# Appendix: Transverse softening at the morphotropic boundary

**Conventions.** The polarization $\mathbf P=(P_1,P_2,P_3)$ refers to the cubic axes of a perovskite ferroelectric. The crystal is a homogeneous single domain at fixed temperature and zero stress, and $F$ is its free energy per volume relative to the state $\mathbf P=0$:

$$F=a_1\sum_i P_i^2+a_{11}\sum_i P_i^4+a_{12}\sum_{i<j}P_i^2P_j^2 .$$

The strain has been eliminated at zero stress, so its effect is contained in the coefficients. The field inside the crystal is $E_i=\partial F/\partial P_i$. The stiffness matrix is $\eta_{ij}=\partial^2F/\partial P_i\partial P_j$. With the susceptibility defined by $\delta P_i=\varepsilon_0\sum_j\chi_{ij}\,\delta E_j$, the matrices obey $\eta=(\varepsilon_0\chi)^{-1}$. "Inverse susceptibility" below means $\eta$, which includes the factor $1/\varepsilon_0$. The ferroelectric phase has $a_1<0$.

## Problem 1. Separating length from direction

Let $s=\sum_iP_i^2$ and $q=\sum_{i<j}P_i^2P_j^2$. Write $F$ in terms of $s$ and $q$, find the range of $q$ at fixed $s$, and state when the quartic part is positive for every nonzero $\mathbf P$.

**Solution.** Squaring $s$ gives $\sum_iP_i^4=s^2-2q$. Therefore

$$F=a_1s+a_{11}s^2+\Delta\,q,\qquad \Delta=a_{12}-2a_{11}.$$

The first two terms depend on the length of $\mathbf P$ alone. The direction enters through $q$, with the coefficient $\Delta$.

Each term of $q$ is non-negative, so $q\ge0$. Equality holds when at most one component differs from zero. For the upper bound, use

$$\sum_{i<j}(P_i^2-P_j^2)^2=2s^2-6q\ge0 .$$

Thus $0\le q\le s^2/3$, and the upper bound is reached when $P_1^2=P_2^2=P_3^2$.

The quartic part $a_{11}s^2+\Delta q$ is linear in $q$, so its extremes at fixed $s$ are $a_{11}s^2$ and

$$\left(a_{11}+\frac{\Delta}{3}\right)s^2=\frac{a_{11}+a_{12}}{3}\,s^2 .$$

It is positive for every nonzero $\mathbf P$ if and only if $a_{11}>0$ and $a_{11}+a_{12}>0$. Both conditions are premises from here on.

## Problem 2. The tetragonal state and its stiffness

Find the spontaneous polarization along the third axis at zero field. Then calculate the stiffness for changes along and across it.

**Solution.** For $\mathbf P=(0,0,P)$ the components $E_1$ and $E_2$ vanish by symmetry. The third component gives

$$E_3=2a_1P+4a_{11}P^3=0\quad\Rightarrow\quad P^2=-\frac{a_1}{2a_{11}} .$$

The right side is positive because $a_1<0$ and $a_{11}>0$. The second derivatives of $F$ are

$$\eta_{ii}=2a_1+12a_{11}P_i^2+2a_{12}\sum_{j\ne i}P_j^2,\qquad \eta_{ij}=4a_{12}P_iP_j\quad(i\ne j).$$

At the tetragonal state every off-diagonal element contains a vanishing component. The matrix is diagonal, with longitudinal element

$$\eta_L=\eta_{33}=2a_1+12a_{11}P^2=8a_{11}P^2=-4a_1 .$$

The two transverse elements are equal:

$$\eta_T=\eta_{11}=\eta_{22}=2a_1+2a_{12}P^2 .$$

Inserting $a_1=-2a_{11}P^2$ yields

$$\boxed{\eta_T=2(a_{12}-2a_{11})P^2=2\Delta P^2 .}$$

The negative contribution $2a_1=-4a_{11}P^2$ favours a transverse component. The coupling $2a_{12}P^2$ opposes it when $a_{12}>0$. The transverse stiffness is the difference between these two effects.

## Problem 3. Softening as a rotation

Derive $\eta_T$ again from a rotation of $\mathbf P$ at fixed length. Then give the transverse susceptibility and its ratio to the longitudinal one.

**Solution.** Put $\mathbf P=P(\sin\theta,0,\cos\theta)$. Then $s=P^2$ stays fixed while $q=P^4\sin^2\theta\cos^2\theta$, so the energy cost of the rotation is

$$F(\theta)-F(0)=\Delta P^4\sin^2\theta\cos^2\theta=\frac{\Delta P^4}{4}\sin^2 2\theta .$$

For small $\theta$ the leading term is $\Delta P^4\theta^2$. The transverse component is $P_1=P\theta$ to first order. The change in $P_3$ is of second order in $\theta$, and since $F$ is stationary at the tetragonal state, this change contributes to the energy first at fourth order. The quadratic energy is therefore $\tfrac12\eta_TP^2\theta^2$, and comparison gives $\eta_T=2\Delta P^2$, as before.

For $\Delta>0$, inversion of the diagonal stiffness matrix gives

$$\chi_T=\frac{1}{2\varepsilon_0\Delta P^2},\qquad \chi_L=\frac{1}{8\varepsilon_0a_{11}P^2},\qquad \frac{\chi_T}{\chi_L}=\frac{4a_{11}}{\Delta}.$$

When $\Delta$ tends to zero from above at fixed $a_1$ and $a_{11}$, $\chi_T$ diverges and $\chi_L$ keeps its finite value. The softening belongs to the direction of the polarization, while its length remains stiff.

## Problem 4. Locating the phase boundary

Determine the state of lowest energy for either sign of $\Delta$. Show that the tetragonal–rhombohedral boundary lies where $\eta_T$ vanishes.

**Solution.** Minimize $F$ first over direction at fixed $s$, then over $s$.

For $\Delta>0$ the smallest possible $q$ is favoured. This is $q=0$, with $\mathbf P$ along a cubic axis. The remaining function $a_1s+a_{11}s^2$ has its minimum at $s=P^2$, where

$$F_T=-\frac{a_1^2}{4a_{11}} .$$

For $\Delta<0$ the largest possible $q$ is favoured. This is $q=s^2/3$, with $\mathbf P$ along a body diagonal, which is the rhombohedral state. The remaining function is $a_1s+(a_{11}+a_{12})s^2/3$. Its minimum lies at

$$P_R^2=-\frac{3a_1}{2(a_{11}+a_{12})},\qquad F_R=-\frac{3a_1^2}{4(a_{11}+a_{12})} .$$

Subtracting the two energies gives

$$F_R-F_T=\frac{a_1^2\,\Delta}{4a_{11}(a_{11}+a_{12})} .$$

The denominator is positive by the premises of Problem 1, so the difference has the sign of $\Delta$. The two phases have equal energy at

$$a_{12}=2a_{11},$$

which is the condition $\eta_T=0$. At this point $F=a_1s+a_{11}s^2$, so every direction of $\mathbf P$ has the same energy. The vanishing stiffness thus extends to rotations of any angle within this quartic energy.

## Problem 5. Approaching from the rhombohedral side

Find the transverse stiffness of the rhombohedral state. Compare the two sides at equal small distances $|\Delta|$ from the boundary, with $a_1$ and $a_{11}$ held fixed.

**Solution.** Let $\mathbf P=(p,p,p)$ with $3p^2=P_R^2$. Stationarity gives $a_1=-2(a_{11}+a_{12})p^2$. The general second derivatives of Problem 2 become

$$\eta_{ii}=2a_1+12a_{11}p^2+4a_{12}p^2=8a_{11}p^2,\qquad \eta_{ij}=4a_{12}p^2\quad(i\ne j).$$

A matrix with equal diagonal elements and equal off-diagonal elements has the eigenvector $(1,1,1)$, with eigenvalue $\eta_{ii}+2\eta_{ij}$. Every vector perpendicular to it has eigenvalue $\eta_{ii}-\eta_{ij}$. Hence

$$\eta_L^{R}=8(a_{11}+a_{12})p^2=-4a_1,\qquad \eta_T^{R}=(8a_{11}-4a_{12})p^2=-\frac43\,\Delta P_R^2 .$$

The rhombohedral transverse stiffness is positive for $\Delta<0$ and vanishes at the same boundary. The tetragonal state is a local minimum for $\Delta>0$, and the rhombohedral state is one for $\Delta<0$. This energy therefore has no interval of $\Delta$ in which both states are local minima with positive stiffness.

As $\Delta$ tends to zero, $P_R^2$ tends to $P^2$. At equal distances $|\Delta|$ the ratio of the stiffnesses therefore tends to

$$\frac{\eta_T^{R}(-|\Delta|)}{\eta_T(|\Delta|)}\longrightarrow\frac23 .$$

The transverse susceptibility on the rhombohedral side is then larger by a factor tending to $3/2$.

How do the stiffnesses of the two states change across the phase boundary? They are plotted in units of $|a_1|$ against $\Delta/a_{11}$, with $a_1$ and $a_{11}$ held fixed, and each transverse curve is continued to the side where its state is unstable. Both transverse stiffnesses pass through zero at $\Delta=0$ with opposite slopes, the rhombohedral one less steeply, while the longitudinal stiffness stays at $4|a_1|$ in both states.

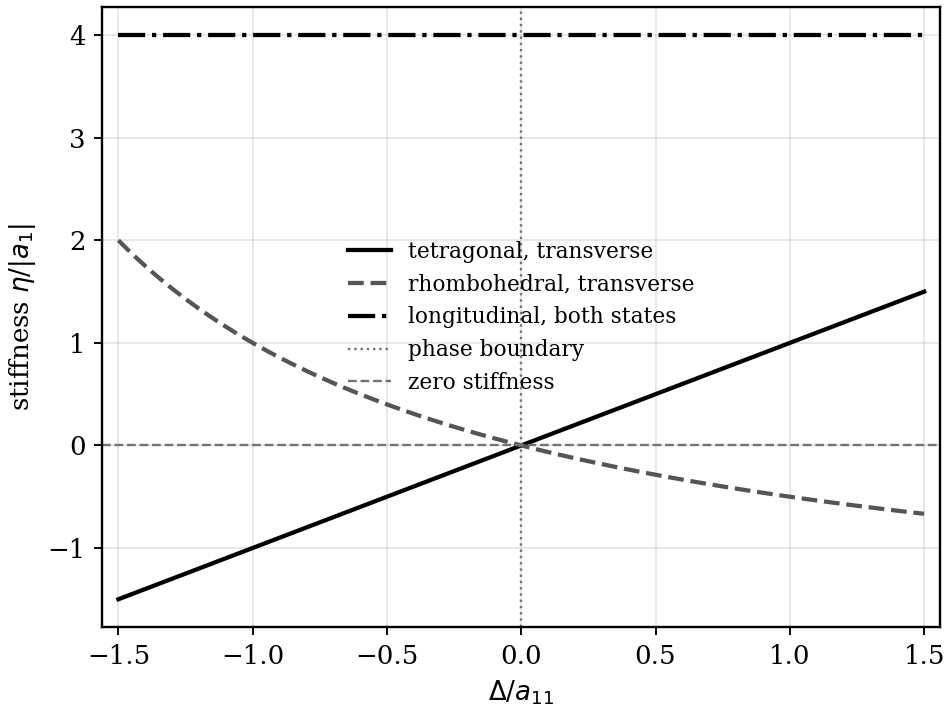

## Problem 6. A finite transverse field

Apply a field $E_1>0$ to the tetragonal state with $E_2=E_3=0$ and $\Delta>0$. Find the relation between $E_1$ and $P_1$ on the branch that starts at $(0,0,P)$, and the field at which this branch loses stability.

**Solution.** On the branch $P_2=0$ and $P_3\ne0$. The condition $E_3=0$ gives

$$a_1+2a_{11}P_3^2+a_{12}P_1^2=0\quad\Rightarrow\quad P_3^2=P^2-\frac{a_{12}}{2a_{11}}P_1^2 .$$

Insertion into $E_1=2a_1P_1+4a_{11}P_1^3+2a_{12}P_1P_3^2$ gives

$$E_1=2\Delta P^2P_1\left(1-k\,\frac{P_1^2}{P^2}\right),\qquad k=\frac{4a_{11}+\Delta}{2a_{11}} .$$

The linear term reproduces $\eta_T$. The cubic term is negative, so the crystal becomes softer as its polarization turns.

For stability, consider first the second component. The branch condition reduces its stiffness to $\eta_{22}=2\Delta P_3^2$, which is positive. It also gives $\eta_{33}=8a_{11}P_3^2>0$. The determinant of the remaining block for the first and third components equals $\eta_{33}\,dE_1/dP_1$, with the derivative taken along the branch. Stability is therefore lost where $dE_1/dP_1=0$, provided $P_3^2$ is still positive there:

$$P_1^2=\frac{P^2}{3k},\qquad E_{\lim}=\frac43\,\Delta P^3\sqrt{\frac{2a_{11}}{3(4a_{11}+\Delta)}} .$$

At this point

$$\frac{P_3^2}{P^2}=1-\frac{2a_{11}+\Delta}{3(4a_{11}+\Delta)}>0,$$

so the proviso is met. Near the boundary the leading term is $E_{\lim}=4\Delta P^3/(3\sqrt6)$. The stability limit and the transverse stiffness both vanish linearly with $\Delta$.

## Problem 7. A model of tetragonal PZT 40/60

A memory cell contains a single-domain model of lead zirconate titanate, $\mathrm{Pb(Zr}_x\mathrm{Ti}_{1-x})\mathrm O_3$, with $x$ = 0.40. Near the boundary the model uses

$$\Delta(x)=\kappa\,(x_m-x),$$

with an assumed slope $\kappa$ = 4 × 10⁹ J m⁵/C⁴ and an assumed boundary composition $x_m$ = 0.50. The assumed coefficient $a_{11}$ = 2.5 × 10⁸ J m⁵/C⁴ and the assumed tetragonal polarization $P$ = 0.5 C/m² are independent of $x$. All results below belong to this model.

Calculate both susceptibilities and the energy advantage over the rhombohedral state. Then apply 0.2 V across a lateral gap of 100 nm, with a uniform field perpendicular to the initial polarization and zero field along the other two axes. Find the rotation of the polarization, and repeat the calculation for $x$ = 0.44 and $x$ = 0.48.

**Solution.** The composition gives $\Delta$ = 4.00 × 10⁸ J m⁵/C⁴ and hence $a_{12}=2a_{11}+\Delta$ = 9.00 × 10⁸ J m⁵/C⁴. Since $\Delta>0$, the tetragonal state has the lowest energy. From $a_1=-2a_{11}P^2$ and Problem 4, its advantage is

$F_R-F_T$ = 5.43 × 10⁶ J/m³.

The inverse transverse susceptibility is

$\eta_T=2\Delta P^2$ = 2.00 × 10⁸ V m/C,

and the longitudinal one is $\eta_L=8a_{11}P^2$ = 5.00 × 10⁸ V m/C. Division of $1/\varepsilon_0$ by these values gives $\chi_T$ = 565 and $\chi_L$ = 226. The polarization responds more strongly across its axis than along it, by the factor $4a_{11}/\Delta$ = 2.50.

The lateral field is $E_1$ = 2.00 × 10⁶ V/m. Linear response predicts $P_1=E_1/\eta_T$ = 0.0100 C/m². The cubic relation of Problem 6 raises this value by 0.112 percent. The rotation angle follows from $\tan\theta=P_1/P_3$, with $P_3$ taken from the branch condition. The same steps with the other two values of $\Delta(x)$ complete the table.

| Zr fraction $x$ | $\chi_T$ | $E_{\lim}$ (V/m) | Rotation $\theta$ (degrees) |
|---|---:|---:|---:|
| 0.40 | 565 | 2.30 × 10⁷ | 1.15 |
| 0.44 | 941 | 1.47 × 10⁷ | 1.92 |
| 0.48 | 2820 | 5.24 × 10⁶ | 5.88 |

The applied field lies below $E_{\lim}$ for all three compositions, so each angle belongs to the stable branch. From the first row to the last, the transverse susceptibility grows by the factor $(x_m-x)/(x_m-x')$ = 5, where $x'$ is the last composition. The longitudinal susceptibility stays fixed because $a_{11}$ and $P$ do.

For the model's initial composition, the distance to the boundary thus sets three quantities together: the energy advantage of the tetragonal phase, its resistance to polarization rotation, and the lateral field that it withstands. All three vanish at $x=x_m$, where $a_{12}=2a_{11}$.